\textbf{Student.} The electron wind pushes atoms with a force proportional to the current density $j$. Twice the current moves atoms twice as fast, so I would expect a void at a blocked end in half the time. Why should the nucleation time go as $j^{-2}$?

\textbf{Lecturer.} Because the number of atoms that must be moved also depends on $j$. A model with one basis function shows this, once we fix the premises. Take a straight line of uniform cross-section on $x\ge 0$, at uniform temperature $T$. It is free of stress at $t=0$, when a constant current density of magnitude $j$ is switched on. Electrons enter at $x=0$, through a barrier that passes no atoms, and push the atoms towards $+x$. The stress $\sigma(x,t)$ is hydrostatic and positive in tension. A void nucleates when $\sigma(0,t)$ reaches a critical value $\sigma_c$.

The wind force on an atom is $e|Z^*|\rho j$, where $e$ is the elementary charge, $Z^*$ the effective charge number and $\rho$ the resistivity. With atomic volume $\Omega$, stress adds $-\Omega\sigma$ to the chemical potential and so exerts a force $\Omega\,\partial_x\sigma$. For an atom density $1/\Omega$, an effective diffusivity $D$ and the Einstein mobility $D/kT$, with $k$ Boltzmann's constant, the atom flux is
\begin{equation}
J=\frac{D}{kT}\left(\partial_x\sigma+G\right),\qquad G=\frac{e|Z^*|\rho j}{\Omega}.
\label{eq:flux}
\end{equation}

\textbf{Student.} That tells me how stress moves atoms. It does not tell me why moving atoms makes stress.

\textbf{Lecturer.} Confinement supplies that link. Let rigid walls fix the volume of the line, and leave the vacancy population out of the atom balance. A small change $dC$ in the number of atoms per unit volume then forces an elastic volume strain $-\Omega\,dC$, so $d\sigma=-B\Omega\,dC$, with $B$ the bulk modulus. Take $D$, $B$, $\Omega$, $\rho$ and $Z^*$ to be constants. The continuity equation $\partial_t C=-\partial_x J$ gives Korhonen's equation,
\begin{equation}
\partial_t\sigma=\kappa\,\partial_x\left(\partial_x\sigma+G\right),\qquad \kappa=\frac{DB\Omega}{kT}.
\label{eq:pde}
\end{equation}
The blocked end has $J=0$, which means
\begin{equation}
\partial_x\sigma(0,t)=-G.
\label{eq:bc}
\end{equation}
Far from that end, the stress and its gradient tend to zero. Integrating Eq.~\eqref{eq:pde} over the line, and then over time, gives the atom balance
\begin{equation}
\int_0^\infty\sigma\,dx=\kappa Gt.
\label{eq:balance}
\end{equation}

\textbf{Student.} Then let me try the smallest model I can think of: two cells, each of length $h$, closed at their outer ends. What one loses the other gains, so their stresses are $s$ and $-s$, and the gradient between them is $-2s/h$. The first cell obeys
\begin{equation}
\frac{ds}{dt}=\frac{\kappa}{h}\left(G-\frac{2s}{h}\right),\qquad
s=\frac{Gh}{2}\left(1-e^{-2\kappa t/h^2}\right).
\end{equation}
Provided $Gh>2\sigma_c$, it reaches $\sigma_c$ at
\begin{equation}
t_{\rm cell}=-\frac{h^2}{2\kappa}\ln\left(1-\frac{2\sigma_c}{Gh}\right).
\label{eq:cell}
\end{equation}
For large $G$ this approaches $h\sigma_c/(\kappa G)$. That is $j^{-1}$, as I said.

\textbf{Lecturer.} It is $j^{-1}$ because you fixed the length $h$ from which the atoms are taken. No finite number of fixed cells or modes gives $j^{-2}$ for all $j$. Such a model is a finite set of linear differential equations with constant coefficients and a source proportional to $G$. Its end stress is therefore $G\phi(t)$, with $\phi$ analytic at $t=0$. If $G\phi(t)=\sigma_c$ is to hold at a time proportional to $G^{-2}$ for every $G$, then $\phi$ must be proportional to $\sqrt t$, which is not analytic there.

So keep one basis function, but let its width move:
\begin{equation}
\sigma(x,t)=a(t)\,f(u),\qquad u=\frac{x}{\ell(t)},\qquad f(0)=1.
\label{eq:ansatz}
\end{equation}
Here $a$ is the end stress, $\ell$ is the width of the stressed zone, and $f$ is a fixed shape that falls to zero. We need two positive numbers from that shape, its initial steepness and its area:
\begin{equation}
p=-f'(0),\qquad m=\int_0^\infty f(u)\,du.
\end{equation}

\textbf{Student.} You now have two unknown functions of time. What determines them?

\textbf{Lecturer.} The blocked end, Eq.~\eqref{eq:bc}, and the atom balance, Eq.~\eqref{eq:balance}. They become two algebraic equations,
\begin{equation}
\frac{pa}{\ell}=G,\qquad m\,a\,\ell=\kappa Gt,
\label{eq:two}
\end{equation}
whose solution is
\begin{equation}
a=G\sqrt{\frac{\kappa t}{pm}},\qquad \ell=\sqrt{\frac{p\,\kappa t}{m}}.
\label{eq:al}
\end{equation}
Setting $a=\sigma_c$ gives the nucleation time
\begin{equation}
t_n=pm\,\frac{\sigma_c^2}{\kappa G^2}.
\label{eq:tmodel}
\end{equation}
Since $G\propto j$, this is the inverse-square law, whichever shape we choose.

\textbf{Student.} I follow the algebra, but my argument about the flux still looks right. Where does the second factor of $j$ enter?

\textbf{Lecturer.} Your flux is right: beyond the stressed zone atoms leave at $J_\infty=DG/kT$, which is proportional to $j$. But the blocked end fixes the slope of the stress at $-G$, so a profile of height $\sigma_c$ has width $\ell_n=p\sigma_c/G$. The number of atoms missing from it, per unit cross-section, is
\begin{equation}
N=\frac{m\,\sigma_c\,\ell_n}{B\Omega}=\frac{pm\,\sigma_c^2}{B\Omega G},
\label{eq:N}
\end{equation}
which is proportional to $1/j$. Doubling the current removes atoms twice as fast and halves the number to be removed. The quotient $N/J_\infty$ is Eq.~\eqref{eq:tmodel}.

\textbf{Student.} Your prefactor is still arbitrary. With $f=e^{-u}$ I get $p=m=1$. With $f=(1-u)^2$ for $u<1$ and zero beyond, I get $p=2$ and $m=1/3$, so $pm=2/3$. Worse, the exponential does not satisfy Eq.~\eqref{eq:pde}: at $x=0$ the left side is $a/(2t)$ and the right side is $a/t$.

\textbf{Lecturer.} So far we have conserved atoms in the line as a whole. Conserving them at each point selects the shape. Both $a$ and $\ell$ grow as $\sqrt t$, so
\begin{equation}
\partial_t\sigma=\frac{a}{2t}\left(f-uf'\right),\qquad
\kappa\,\partial_x^2\sigma=\frac{a}{t}\,\frac{m}{p}\,f''.
\end{equation}
Time cancels when we equate these, so a single shape can serve at all times. Replacing $f(u)$ by $f(\lambda u)$ multiplies $p$ by $\lambda$ and divides $m$ by $\lambda$, leaving $pm$ unchanged. Use this freedom to set $p/m=4$, that is, $\ell=2\sqrt{\kappa t}$. Then
\begin{equation}
f''+2uf'-2f=0.
\label{eq:ode}
\end{equation}
Differentiating once gives $f'''=-2uf''$, so $f''$ is a Gaussian. Equation~\eqref{eq:ode} at $u=0$ gives $f''(0)=2$, and hence $f''=2e^{-u^2}$. Integrating with $f'(\infty)=0$ gives $f'=-\sqrt\pi\,\mathrm{erfc}\,u$, where erfc is the complementary error function. Putting both derivatives back into Eq.~\eqref{eq:ode} yields
\begin{equation}
f(u)=e^{-u^2}-\sqrt\pi\,u\,\mathrm{erfc}\,u .
\label{eq:shape}
\end{equation}
This function decreases from one to zero, so the tension is greatest at the blocked end. It has $p=\sqrt\pi$ and $m=\sqrt\pi/4$, in agreement with $p/m=4$, and therefore $pm=\pi/4$.

\textbf{Student.} That is one solution of a form you chose. The general problem allows any profile. Why should it pick yours?

\textbf{Lecturer.} Our profile satisfies Eq.~\eqref{eq:pde} and Eq.~\eqref{eq:bc}, and it vanishes as $t\to0$ because $a$ does. Suppose a second solution met the same conditions and decayed fast enough to be square-integrable. The difference $w$ would obey the diffusion equation with zero slope at $x=0$, and an integration by parts would give
\begin{equation}
\frac{d}{dt}\int_0^\infty w^2\,dx=-2\kappa\int_0^\infty(\partial_x w)^2\,dx\le0 .
\end{equation}
The integral of $w^2$ starts at zero and cannot grow, so $w=0$. The one-function model with the shape \eqref{eq:shape} is thus the exact solution of the semi-infinite problem. With $pm=\pi/4$, Eqs.~\eqref{eq:al} and \eqref{eq:tmodel} become Korhonen's general statement:
\begin{equation}
\sigma(0,t)=2G\sqrt{\frac{\kappa t}{\pi}},
\label{eq:end}
\end{equation}
\begin{equation}
t_n=\frac{\pi\sigma_c^2}{4\kappa G^2}
=\frac{\pi\,kT\,\Omega\,\sigma_c^2}{4DB\,(eZ^*\rho)^2}\,\frac{1}{j^2}.
\label{eq:tn}
\end{equation}
Your exponential gives this time multiplied by $4/\pi=1.27$, and your parabola gives it multiplied by $8/(3\pi)=0.849$. Both have the right power of $j$.

\textbf{Student.} How far apart are these models, and my two cells, for an Al--Cu line in an accelerated test?

\textbf{Lecturer.} Take a model line at $T=500$~K. The compiled room-temperature elastic constants of aluminium, listed by Blaschke, are $C_{11}=106.75$~GPa and $C_{12}=60.41$~GPa. Assume that they hold for the alloy at the test temperature, so that $B=(C_{11}+2C_{12})/3=75.9$~GPa. The other parameters are assumed round values: $\Omega=0.017$~nm$^3$, $\rho=5 \times 10^{-8}$~$\Omega\,$m, $|Z^*|=4$, $D=10^{-17}$~m$^2$/s and $\sigma_c=200$~MPa. The resulting times therefore belong to the model line.

These inputs give $\kappa=1.87 \times 10^{-15}$~m$^2$/s, and the elastic volume strain at nucleation is $\sigma_c/B=0.26$\,\%. For your cells, divide a line of length $L=100$~$\mu$m in two, so that $h=L/2$. In the table, $\ell_n=\sqrt\pi\,\sigma_c/G$, the time $t_n$ comes from Eq.~\eqref{eq:tn}, $t_{\exp}$ from Eq.~\eqref{eq:tmodel} with $pm=1$, and $t_{\rm cell}$ from Eq.~\eqref{eq:cell}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$j$ & $G$ & $\ell_n$ & $t_n$ & $t_{\exp}$ & $t_{\rm cell}$\\
(MA/cm$^2$) & (MPa/$\mu$m) & ($\mu$m) & (hours) & (hours) & (hours)\\
\hline
$0.5$ & $9.42$ & $37.6$ & $52.6$ & $67.0$ & $351$\\
$1$ & $18.8$ & $18.8$ & $13.1$ & $16.7$ & $103$\\
$2$ & $37.7$ & $9.40$ & $3.29$ & $4.19$ & $44.3$\\
$4$ & $75.4$ & $4.70$ & $0.822$ & $1.05$ & $20.8$\\
\hline
\end{tabular}
\end{center}

Each doubling of $j$ divides $t_n$ and $t_{\exp}$ by four. It divides $t_{\rm cell}$ by $3.42$, $2.32$ and $2.13$ in turn, approaching two. In the last row your model must bring a cell of $50$~$\mu$m up to the critical stress, whereas the stressed zone is $4.70$~$\mu$m wide.

\textbf{Student.} My cells did have one thing that your model lacks: a second blocked end. Atoms pile up there and push back. How do you know that Eq.~\eqref{eq:tn} applies to a line of length $L$?

\textbf{Lecturer.} We can build the finite line from the same function. Call the semi-infinite solution $S(x,t)$ and form the sum of $(-1)^nS(|x-nL|,t)$ over all integers $n$. Each term obeys Eq.~\eqref{eq:pde} for $0<x<L$. At either end, the term centred there supplies the slope $-G$, and the slopes of the others cancel in pairs. The end stress is then
\begin{equation}
\sigma_L(0,t)=2G\sqrt{\frac{\kappa t}{\pi}}
\left[1+2\sum_{n=1}^\infty(-1)^n f\!\left(\frac{nL}{\ell}\right)\right].
\label{eq:images}
\end{equation}
The terms alternate in sign and decrease in size, so the bracket lies between $1-2f(L/\ell)$ and $1$. The first row of the table has the widest stressed zone. There $L/\ell_n=2.66$, and the second end lowers the stress at time $t_n$ by a fraction of at most $1.0 \times 10^{-4}$.

\textbf{Student.} But $\ell_n$ grows as I lower the current, so eventually that bound becomes useless.

\textbf{Lecturer.} Then write the same solution in modes. The steady profile with zero flux and zero mean stress is $G(L/2-x)$. Its coefficients in the functions $\cos(n\pi x/L)$ are $4GL/(n\pi)^2$ for odd $n$ and zero for even $n$. Subtracting these modes, each decaying at its own rate, meets the stress-free initial condition and gives
\begin{equation}
\sigma_L(0,t)=GL\left[\frac12-\frac{4}{\pi^2}\sum_{n\ \mathrm{odd}}\frac{e^{-n^2\pi^2\kappa t/L^2}}{n^2}\right].
\label{eq:modes}
\end{equation}
Solving $\sigma_L(0,t)=\sigma_c$ for the first row gives a time longer than $t_n$ by $0.020$\,\%. Equation~\eqref{eq:modes} also shows that the end stress rises monotonically towards $GL/2$. No void nucleates if $GL/2\le\sigma_c$, which is the Blech condition
\begin{equation}
jL\le\frac{2\sigma_c\Omega}{e|Z^*|\rho}.
\end{equation}
For the model line the right side is $2120$~A/cm, so the threshold at our length is $j=0.212$~MA/cm$^2$.

How close to this threshold does the inverse square survive? The plot shows the nucleation time against $j$ for the model line with $L=100$~$\mu$m at $T=500$~K: the exact time from Eq.~\eqref{eq:modes} follows $t_n$ down to about twice the threshold, then rises above it and diverges as $j$ approaches the threshold at the left edge. Your two-cell times from the table lie well above both curves and approach the shallower line $h\sigma_c/(\kappa G)$, which falls only as $j^{-1}$.

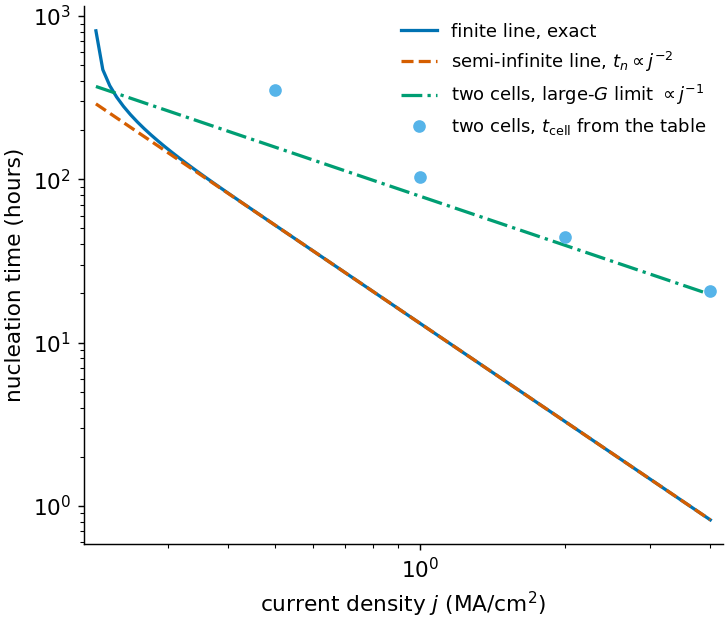

\textbf{Student.} So the inverse square needs a stressed zone that is free to widen without meeting the other end.

\textbf{Lecturer.} Yes. Equation~\eqref{eq:tn} gives the time to reach a fixed critical stress at a blocked end, in an initially stress-free line with constant current, uniform temperature and constant coefficients. It carries over to a finite line when $2f(L/\ell_n)\ll1$. Under those premises the flux grows as $j$, the number of atoms to be removed falls as $1/j$, and the nucleation time falls as $j^{-2}$.